THRESHOLD DRIFT OF A SiC PMOS CAPACITOR UNDER NEGATIVE GATE STRESS: SOLUTION KEY

QUESTION

A PMOS capacitor has an n-type SiC body, a gate oxide of thickness d = 10 nm and a metal gate. A negative gate voltage holds a layer of holes at the SiC surface for a stress time t = 10⁴ s. Holes tunnel from this layer into border traps in the oxide.

(a) Find the threshold shift ΔV at the end of the stress. [6 marks]
(b) Find the drift per decade of time, s = d|ΔV|/d(log₁₀ t), at the same moment. [4 marks]

Model and conventions

The depth x is measured from the SiC/oxide interface (x = 0) towards the gate (x = d). The gate voltage is taken relative to the body, and q is the positive elementary charge. The traps have a uniform volume density Nₜ. They are neutral before stress and carry +q after capturing one hole.

A trap at depth x has the capture time τ(x) = t₀ exp(2κx), with t₀ and κ constant during stress. Traps with τ ≤ t count as filled, the others as empty. No charge is exchanged with the gate.

The threshold is the gate voltage at which the SiC surface potential reaches a fixed value. The trapped holes stay in place during the reading, and the charge in the SiC and in interface states at that surface potential is the same before and after stress.

The assumed parameters are Nₜ = 2 × 10¹⁸ cm⁻³, κ = 5 nm⁻¹, t₀ = 10⁻¹² s and a relative oxide permittivity εᵣ = 3.9. The permittivity is ε = εᵣε₀, and the capacitance per area is Cₒₓ = ε/d. All numerical results belong to this model capacitor.

WRONG ATTEMPT (the answers in this section are incorrect)

W1. The filled region ends where τ(X) = t, so

X = ln(t/t₀)/(2κ) = 3.68 nm.

W2. The trapped charge per area is Q = qNₜX.

W3. The charge came from the interface, so it acts as a sheet at x = 0:

ΔV = −Q/Cₒₓ = −qNₜX/Cₒₓ.

W4. Insertion gives ΔV = −0.342 V. Differentiation gives

s = qNₜ ln(10)/(2κCₒₓ) = 21.4 mV per decade.

Both answers are wrong.

THE SYMPTOM

Let the stress continue until the front reaches the gate, X = d. According to W4 the drift per decade is then the same as at the start. Yet the holes captured last now lie against the gate.

At fixed SiC charge, a sheet of trapped charge adds field only between itself and the gate. For a sheet at x = d that distance is zero, so it adds no voltage. The drift per decade must therefore fall to zero as X approaches d, and the result in W4 does not.

THE FAULTY LINE

The fault is in W3. Lines W1 and W2 give the correct front and the correct amount of charge, but W3 moves all of that charge to x = 0. The charge fills the interval from 0 to X, and its mean depth is X/2. Here the front has crossed 36.8 % of the oxide, so the displacement changes the answer.

MENDED DERIVATION

Step 1. Front [2 marks]

Setting t₀ exp(2κX) = t gives X = ln(t/t₀)/(2κ), as in W1. This holds for t₀ ≤ t ≤ t₀ exp(2κd), which keeps X between 0 and d.

Step 2. Voltage of a distributed charge [3 marks]

Let ρ(x) be the trapped charge density. The SiC and interface charge is unchanged at threshold, so the field just inside the oxide is unchanged too. Gauss's law then gives the added field, counted positive towards the gate:

δE(x) = (1/ε) ∫₀ˣ ρ(x′) dx′.

The change in gate voltage is minus the integral of this field across the oxide:

ΔV = −∫₀ᵈ δE(x) dx.

The charge at x′ contributes to the field at every x from x′ to d, a length d − x′. Exchanging the order of integration therefore gives

ΔV = −(1/ε) ∫₀ᵈ (d − x′) ρ(x′) dx′.

This line replaces W3. The weight d − x′ is the distance from the charge to the gate.

Step 3. Shift [1 mark]

With ρ = qNₜ for 0 < x < X and ρ = 0 beyond,

ΔV = −(qNₜ/ε)(dX − X²/2)
   = −(qNₜ/Cₒₓ) X [1 − X/(2d)].

The field profile confirms this. The added field rises linearly from 0 to qNₜX/ε at x = X and stays at that value up to the gate. The area under it is (qNₜ/ε)[X²/2 + X(d − X)], which equals (qNₜ/ε)(dX − X²/2).

For the given stress,

ΔV = −0.279 V. (answer to a)

The minus sign means that trapped holes move the threshold to a more negative gate voltage.

Step 4. Drift per decade [4 marks]

From step 1, dX/d(log₁₀ t) = ln(10)/(2κ). From step 3, d|ΔV|/dX = (qNₜ/Cₒₓ)(1 − X/d). The product is

s = [qNₜ ln(10)/(2κCₒₓ)] (1 − X/d).

For the given stress,

s = 13.5 mV per decade. (answer to b)

The slope vanishes at X = d, as the symptom required. For X ≪ d it tends to the constant qNₜ ln(10)/(2κCₒₓ), and the shift is then nearly linear in log t. The fractional departure of the slope from that constant is X/d.

The plot below shows |ΔV| from step 3 and from the faulty line W3 against the front depth X, for d = 10 nm, Nₜ = 2 × 10¹⁸ cm⁻³ and εᵣ = 3.9. Since X grows linearly with log t, the steepness of each curve is proportional to the drift per decade. The two curves start out together, but the correct one levels off as the front reaches the gate, while the wrong one keeps rising at its initial slope.

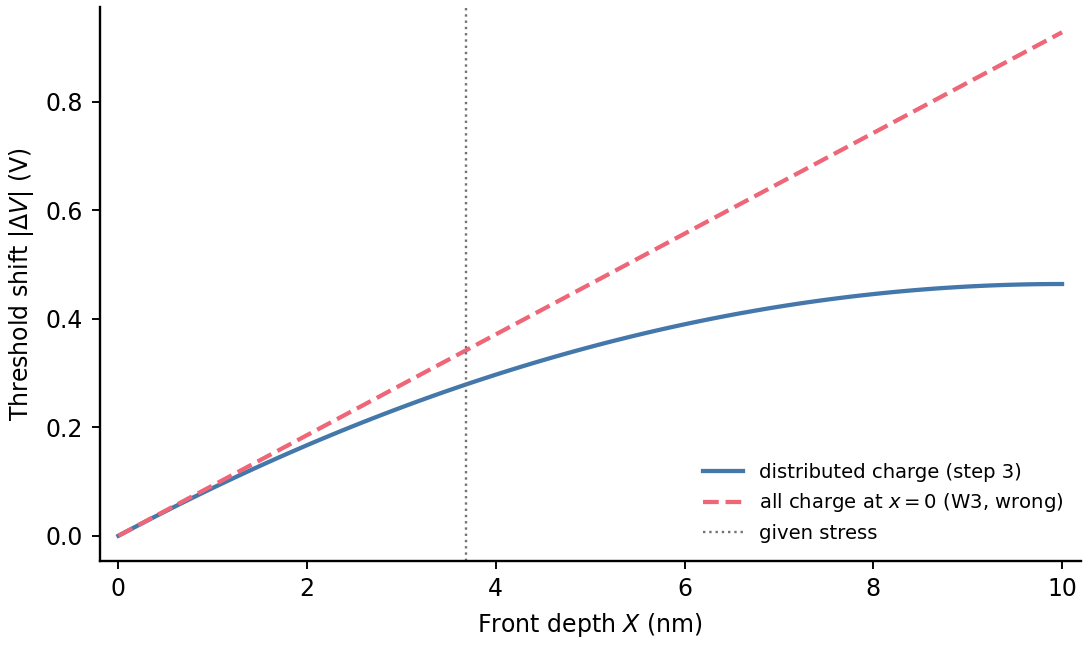

SIZE OF THE ERROR

Shift. The wrong magnitude exceeds the right one by

(qNₜ/Cₒₓ) X²/(2d) = qNₜX²/(2ε) = 63.0 mV.

At a given X this excess does not depend on the oxide thickness. Relative to the right shift it is

X/(2d − X) = 22.6 %.

Drift per decade. The wrong slope exceeds the right one by the fraction

X/(d − X) = 58.3 %.

This is the larger of the two relative errors, because the slope depends on the traps at the front, which lie deeper than the average filled trap.

Trap density. If Nₜ is deduced from a given shift through W3, the result is the true density times 1 − X/(2d), here 0.816. The density comes out too low.

Thickness needed. For W3 to overstate the shift by at most a fraction p, the condition X/(2d − X) ≤ p must hold, which gives

d ≥ X(1 + p)/(2p).

With p = 5 % and the same t, t₀ and κ, the oxide must be at least 38.7 nm thick.